# Minority trapping in a photoconductance lifetime: one silicon wafer at 300 K and 400 K

## The problem

A p-type silicon wafer is lit steadily, and its lifetime is read from its extra conductance. The wafer holds electron traps, which exchange electrons with the conduction band alone. Cover the text below each **Predict** prompt until you have committed to an answer.

**Given conditions**

- Temperatures: $T_1$ = 300 K and $T_2$ = 400 K
- Wafer thickness: $W$ = 200 µm
- Dark hole density at both temperatures: $p_0$ = 10¹⁶ cm⁻³
- Uniform generation rates $G$: 5 × 10¹³, 5 × 10¹⁵, 5 × 10¹⁷ and 5 × 10¹⁸ cm⁻³ s⁻¹

**Assumed parameters of the model**

- Recombination lifetime at both temperatures: $\tau$ = 20 µs
- Trap density: $N_t$ = 10¹³ cm⁻³
- Capture time of a free electron when all traps are empty, at both temperatures: $\tau_t$ = 100 µs
- Trap depth below the conduction band edge at both temperatures: $E_c-E_t$ = 0.5 eV
- Effective density of states of each band at $T_1$: $N_B(T_1)$ = 2.5 × 10¹⁹ cm⁻³

| Assumed mobility | at $T_1$ | at $T_2$ |
|---|---|---|
| electrons, $\mu_n$ (cm² V⁻¹ s⁻¹) | 1200 | 640 |
| holes, $\mu_p$ (cm² V⁻¹ s⁻¹) | 400 | 220 |

**Measured value.** The band gap of silicon at 300 K is $E_g$ = 1.12 eV (compiled value, Wing 2021). The model keeps this gap at $T_2$.

**Questions**

1. Derive the apparent lifetime under steady light, and its limit at low injection.
2. Evaluate that limit at both temperatures.
3. Find the apparent lifetime at each of the four generation rates, and the sheet photoconductance at the lowest one.
4. Which generation rate makes the apparent lifetime twice the recombination lifetime?

**Conventions.** $\Delta n$ and $\Delta p$ are the excess densities of free electrons and free holes, and $n_t$ is the density of trapped electrons added by the light. All densities are uniform through the thickness. Free electrons recombine at the rate $\Delta n/\tau$ with constant $\tau$, and $\Delta p\ll p_0$. The light leaves the mobilities unchanged.

## Solution

### Step 1: balance the electrons

A fraction $1-n_t/N_t$ of the traps is empty, so capture runs at $(\Delta n/\tau_t)(1-n_t/N_t)$. With a release time $\tau_g$, trapped electrons return at the rate $n_t/\tau_g$. This takes the traps as empty in the dark, a premise that Step 4 checks. The two balances are

$$\frac{d\Delta n}{dt}=G-\frac{\Delta n}{\tau}-\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right)+\frac{n_t}{\tau_g},$$

$$\frac{dn_t}{dt}=\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right)-\frac{n_t}{\tau_g}.$$

**Predict:** under steady light, do the traps lower the density of free electrons?

They do not. In the steady state the second line is zero, so capture and release cancel in the first line as well. What remains is

$$\Delta n=G\tau.$$

The second line then gives the trapped density. Collecting the terms in $n_t$,

$$n_t\left(\frac{1}{\tau_g}+\frac{\Delta n}{N_t\tau_t}\right)=\frac{\Delta n}{\tau_t},$$

and multiplying by $N_t\tau_t$,

$$n_t=\frac{N_t\,\Delta n}{\Delta n+N_t\tau_t/\tau_g}.$$

### Step 2: find what the conductance counts

**Predict:** a trapped electron cannot move. Does it leave the conductance unchanged?

Neutrality decides. Each trapped electron requires one more free hole:

$$\Delta p=\Delta n+n_t.$$

The sheet photoconductance, with $q$ the elementary charge, is therefore

$$\Delta\sigma=qW(\mu_n\Delta n+\mu_p\Delta p)=qW\left[(\mu_n+\mu_p)\Delta n+\mu_p n_t\right].$$

The apparent excess density is defined by treating the signal as if it came from equal numbers of free electrons and holes:

$$\Delta n_{app}=\frac{\Delta\sigma}{qW(\mu_n+\mu_p)}=\Delta n+\beta n_t,\qquad \beta=\frac{\mu_p}{\mu_n+\mu_p}.$$

The apparent lifetime is $\tau_{app}=\Delta n_{app}/G$. Since $G=\Delta n/\tau$,

$$\tau_{app}=\tau\left[1+\frac{\beta N_t}{\Delta n+N_t\tau_t/\tau_g}\right].$$

### Step 3: take the low-injection limit

**Predict:** which density must $\Delta n$ stay well below for the bracket to become constant?

It is $N_t\tau_t/\tau_g$, the other term in the denominator. For $\Delta n\ll N_t\tau_t/\tau_g$,

$$\boxed{\tau_{app}=\tau\left[1+\frac{\mu_p}{\mu_n+\mu_p}\,\frac{\tau_g}{\tau_t}\right]}$$

This is a separate condition from $\Delta p\ll p_0$. Both belong to the result.

### Step 4: connect the release time to temperature

Write the capture time as $\tau_t=1/(cN_t)$, with capture coefficient $c$. In the dark, at equilibrium, capture and release balance. With dark electron density $n_0$ and trap occupation $f$,

$$c\,n_0(1-f)=\frac{f}{\tau_g}.$$

Take the degeneracy factor of the trap as 1. Then $(1-f)/f=\exp[(E_t-E_F)/k_BT]$, where $E_F$ is the Fermi level. For a nondegenerate conduction band, $n_0=N_B\exp[-(E_c-E_F)/k_BT]$. The Fermi level cancels:

$$\frac{1}{\tau_g}=c\,n_1,\qquad n_1=N_B(T)\exp\left(-\frac{E_c-E_t}{k_BT}\right).$$

Dividing the two times gives

$$\frac{\tau_g}{\tau_t}=\frac{N_t}{n_1},\qquad \frac{N_t\tau_t}{\tau_g}=n_1.$$

For parabolic bands with fixed effective masses, the integral of $\sqrt{E}\,e^{-E/k_BT}$ over energy scales as $T^{3/2}$, and so does $N_B$. At $T_2$ it is 3.85 × 10¹⁹ cm⁻³.

**Predict:** on warming, which raises $n_1$ more, the density of states or the exponential?

The density of states contributes a factor of 1.54, and the exponential a factor of 126. The exponential contributes more, and the results are:

| Quantity | at $T_1$ | at $T_2$ |
|---|---|---|
| $n_1$ (cm⁻³) | 9.96 × 10¹⁰ | 1.93 × 10¹³ |
| $\tau_g/\tau_t=N_t/n_1$ | 100 | 0.518 |
| $\tau_g$ (µs) | 1.00 × 10⁴ | 51.8 |

**Check the dark traps.** If the dark electrons are kept, the traps fill according to $n_0+\Delta n$. The part added by the light is

$$n_t=\frac{N_t(n_0+\Delta n)}{n_0+\Delta n+n_1}-\frac{N_tn_0}{n_0+n_1}=\frac{N_t\,n_1\,\Delta n}{(n_0+n_1)(n_0+n_1+\Delta n)}.$$

This returns to the expression of Step 1 when $n_0\ll n_1$. The law of mass action, $n_0p_0=N_B^2\exp(-E_g/k_BT)$, gives

$$\frac{n_0}{n_1}=\frac{N_B}{p_0}\exp\left(-\frac{E_g-(E_c-E_t)}{k_BT}\right).$$

The ratio is 9.60 × 10⁻⁸ at $T_1$ and 5.94 × 10⁻⁵ at $T_2$. Both lie below one part in ten thousand, so the premise holds in this model.

### Step 5: evaluate the low-injection lifetime

The hole share of the mobility sum is $\beta$ = 0.250 at $T_1$ and 0.256 at $T_2$.

**Predict:** the recombination lifetime stays at 20 µs. Will the apparent lifetime rise or fall as the wafer warms?

Insert the numbers into the boxed result:

- At $T_1$: $\tau_{app}$ = 20 µs × (1 + 0.250 × 100) = **522 µs**
- At $T_2$: $\tau_{app}$ = 20 µs × (1 + 0.256 × 0.518) = **22.7 µs**

It falls by a factor of 23.0. Reading $\tau_{app}$ as the recombination lifetime would suggest a loss of lifetime on warming, although the model's $\tau$ has not changed. What has changed is the time that an electron spends in a trap, and with it the number of extra holes.

### Step 6: turn up the light

With $N_t\tau_t/\tau_g=n_1$, the full expression becomes

$$\tau_{app}=\tau\left[1+\frac{\beta N_t}{G\tau+n_1}\right].$$

Start with the lowest generation rate:

$\Delta n$ = 5 × 10¹³ cm⁻³ s⁻¹ × 20 µs = 1.00 × 10⁹ cm⁻³

The trapped densities are 9.94 × 10¹⁰ cm⁻³ at $T_1$ and 5.18 × 10⁸ cm⁻³ at $T_2$. Putting these into the expression for $\Delta\sigma$, with 1 S = 1 A/V, gives:

- At $T_1$: $\Delta\sigma$ = **1.33 × 10⁻⁷ S**
- At $T_2$: $\Delta\sigma$ = **3.12 × 10⁻⁹ S**

**Predict:** as $G$ grows, does the apparent lifetime move towards $\tau$ or away from it?

The trap term has $G\tau$ in its denominator, so it shrinks. The traps can hold at most $N_t$ electrons, while the free density keeps growing with $G$.

| $G$ (cm⁻³ s⁻¹) | $\Delta n$ (cm⁻³) | $\tau_{app}$ at $T_1$ (µs) | $\tau_{app}$ at $T_2$ (µs) |
|---|---|---|---|
| 5 × 10¹³ | 1.00 × 10⁹ | 517 | 22.7 |
| 5 × 10¹⁵ | 1.00 × 10¹¹ | 270 | 22.6 |
| 5 × 10¹⁷ | 1.00 × 10¹³ | 25.0 | 21.7 |
| 5 × 10¹⁸ | 1.00 × 10¹⁴ | 20.5 | 20.4 |

At the highest rate, $\Delta p/p_0$ is 0.0110 at $T_1$ and 0.0108 at $T_2$. Both are below one fiftieth, in keeping with the premise $\Delta p\ll p_0$.

### Step 7: find the doubling point

The apparent lifetime is $2\tau$ when the trap term equals 1:

$$\beta N_t=G\tau+n_1\quad\Rightarrow\quad G_2=\frac{\beta N_t-n_1}{\tau}.$$

At $T_1$ the numerator is 2.40 × 10¹² cm⁻³. Dividing by 20 µs gives $G_2$ = **1.20 × 10¹⁷ cm⁻³ s⁻¹**.

**Predict:** will the warm wafer need more light or less to reach the same factor of two?

Neither. At $T_2$, $\beta N_t$ is 2.56 × 10¹² cm⁻³, which is smaller than $n_1$ = 1.93 × 10¹³ cm⁻³. The numerator is negative, so no positive generation rate satisfies the condition. The trap term approaches its upper bound, 0.133, as $G\to0$, and the apparent lifetime stays below $2\tau$ at every generation rate.

Step 7 is illustrated by plotting the apparent lifetime against the generation rate at both temperatures, with $\tau$ = 20 µs, $N_t$ = 10¹³ cm⁻³ and $E_c-E_t$ = 0.5 eV held fixed. The curve for $T_1$ falls through $2\tau$ at $G_2$, while the curve for $T_2$ lies below that line throughout. Towards high generation rates both curves approach $\tau$.

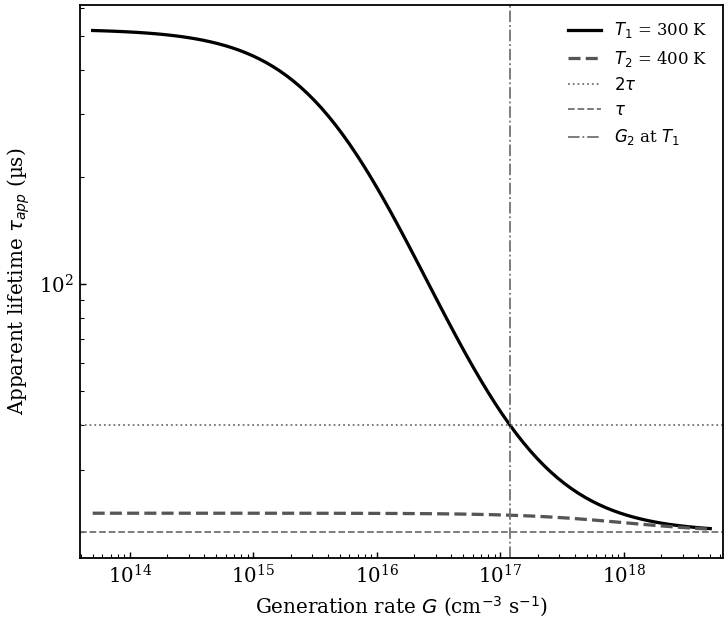

## Answers

1. Under steady light $\tau_{app}=\tau[1+\beta N_t/(G\tau+n_1)]$. For $G\tau\ll n_1$ it becomes $\tau[1+\beta\tau_g/\tau_t]$.
2. The low-injection values are 522 µs at 300 K and 22.7 µs at 400 K, for one recombination lifetime of 20 µs.
3. The table in Step 6 lists the apparent lifetimes. The lowest generation rate gives 1.33 × 10⁻⁷ S at 300 K and 3.12 × 10⁻⁹ S at 400 K.
4. At 300 K the doubling rate is 1.20 × 10¹⁷ cm⁻³ s⁻¹. At 400 K there is none.

These numbers belong to the model with its assumed trap, lifetime, mobilities and densities of states.